# Remark on the recommended read voltage

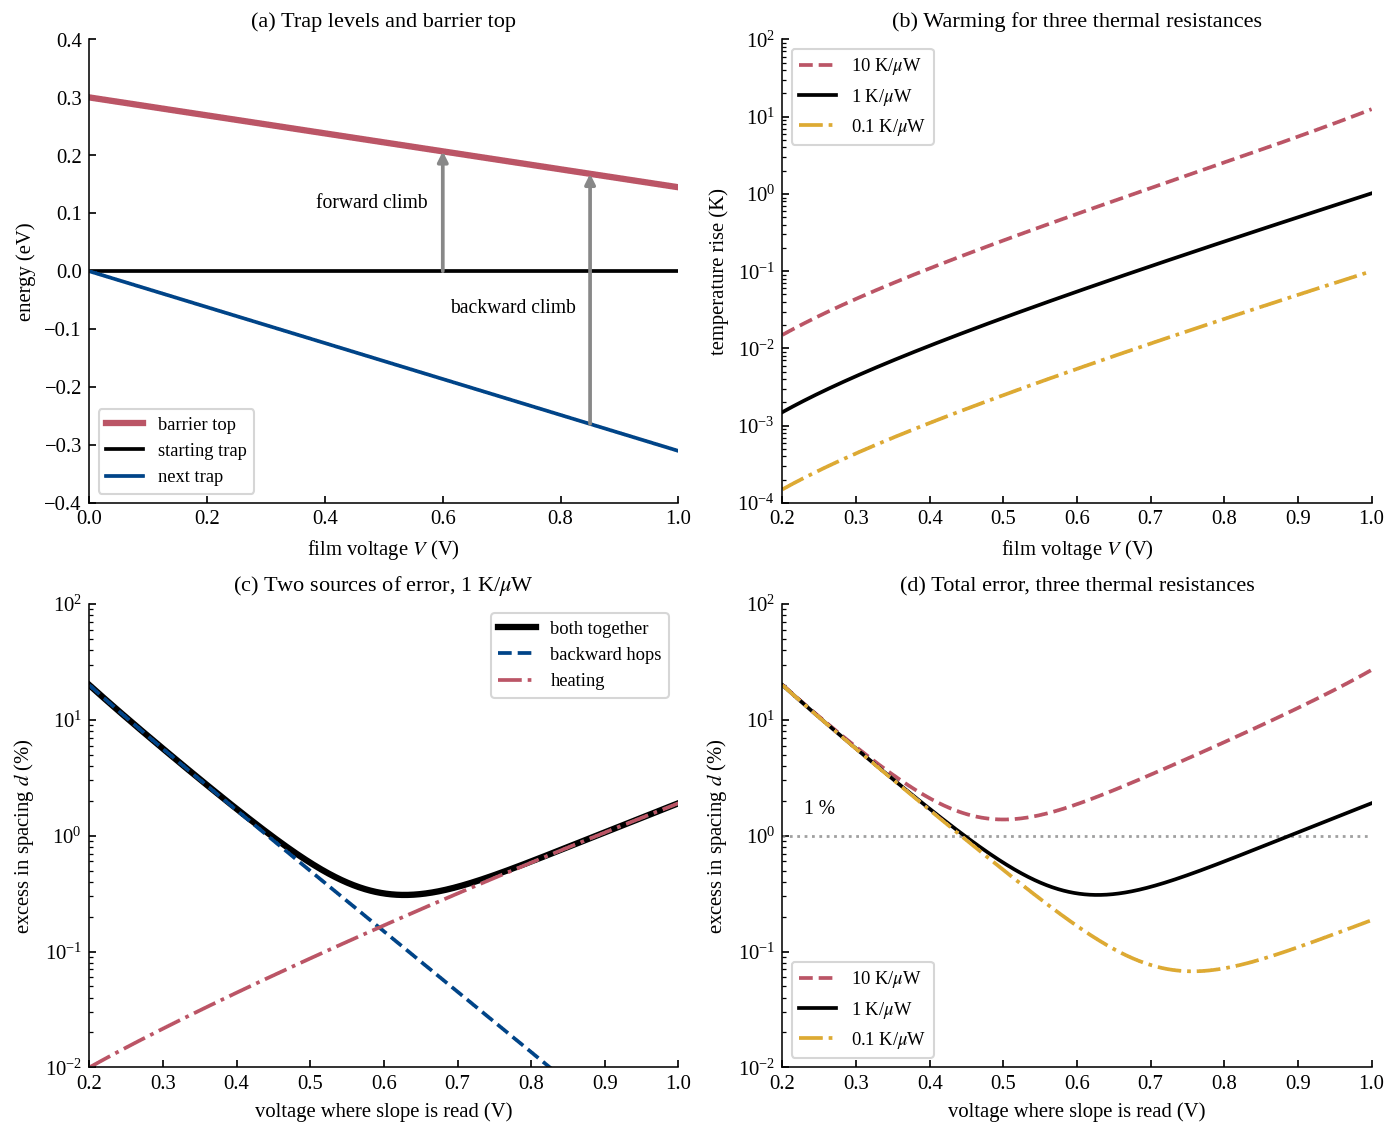

The authors conclude that reading the slope of $\ln I$ against $V$ at 0.63 V gives the trap spacing $d$ to within 1 %. This does not follow from the figure alone. The curves come from a hopping model of a 30 nm amorphous film at 300 K, and the recommended voltage is the minimum of just one of them, the black curve in panel (d). At the same voltage, the red dashed curve lies above the dotted 1 % line.

**The first thing needed is the film's thermal resistance.** The figure already shows how large it may be. In panel (b), the curves at 0.6 V lie one decade apart, so the warming there is proportional to the thermal resistance. The small heating error follows it closely.

Now find the crossing in panel (c), close to 0.6 V, and read its height. Backward hops use up that much of the 1 % allowance, and heating may take the rest. Divide the rest by the height of the crossing: the heating error may grow about fivefold. A setting of 0.6 V is therefore acceptable up to roughly 5 K/µW, provided the film carries the assumed current, 1 µA at 1 V before heating. That current should be measured too.

If the thermal resistance is known only to lie between 0.1 and 10 K/µW, I would choose the voltage at which the red dashed curve in panel (d) is lowest. The other two curves lie below it there, so its minimum is the worst case. The tolerance must then be relaxed to about 1.5 %.

**The second thing needed is independent evidence for the model.** The 1 % covers only backward hops and heating. Panel (a) assumes a sharp barrier whose top stays midway between the traps. For a parabolic barrier of the same height, the field pulls the top towards the starting trap, and at 1 V the extracted spacing would be 26 % too small. Unequal gaps, tunnelling or a voltage-dependent attempt rate would shift it too. The authors may claim a well-chosen read voltage, but not a spacing known to 1 %.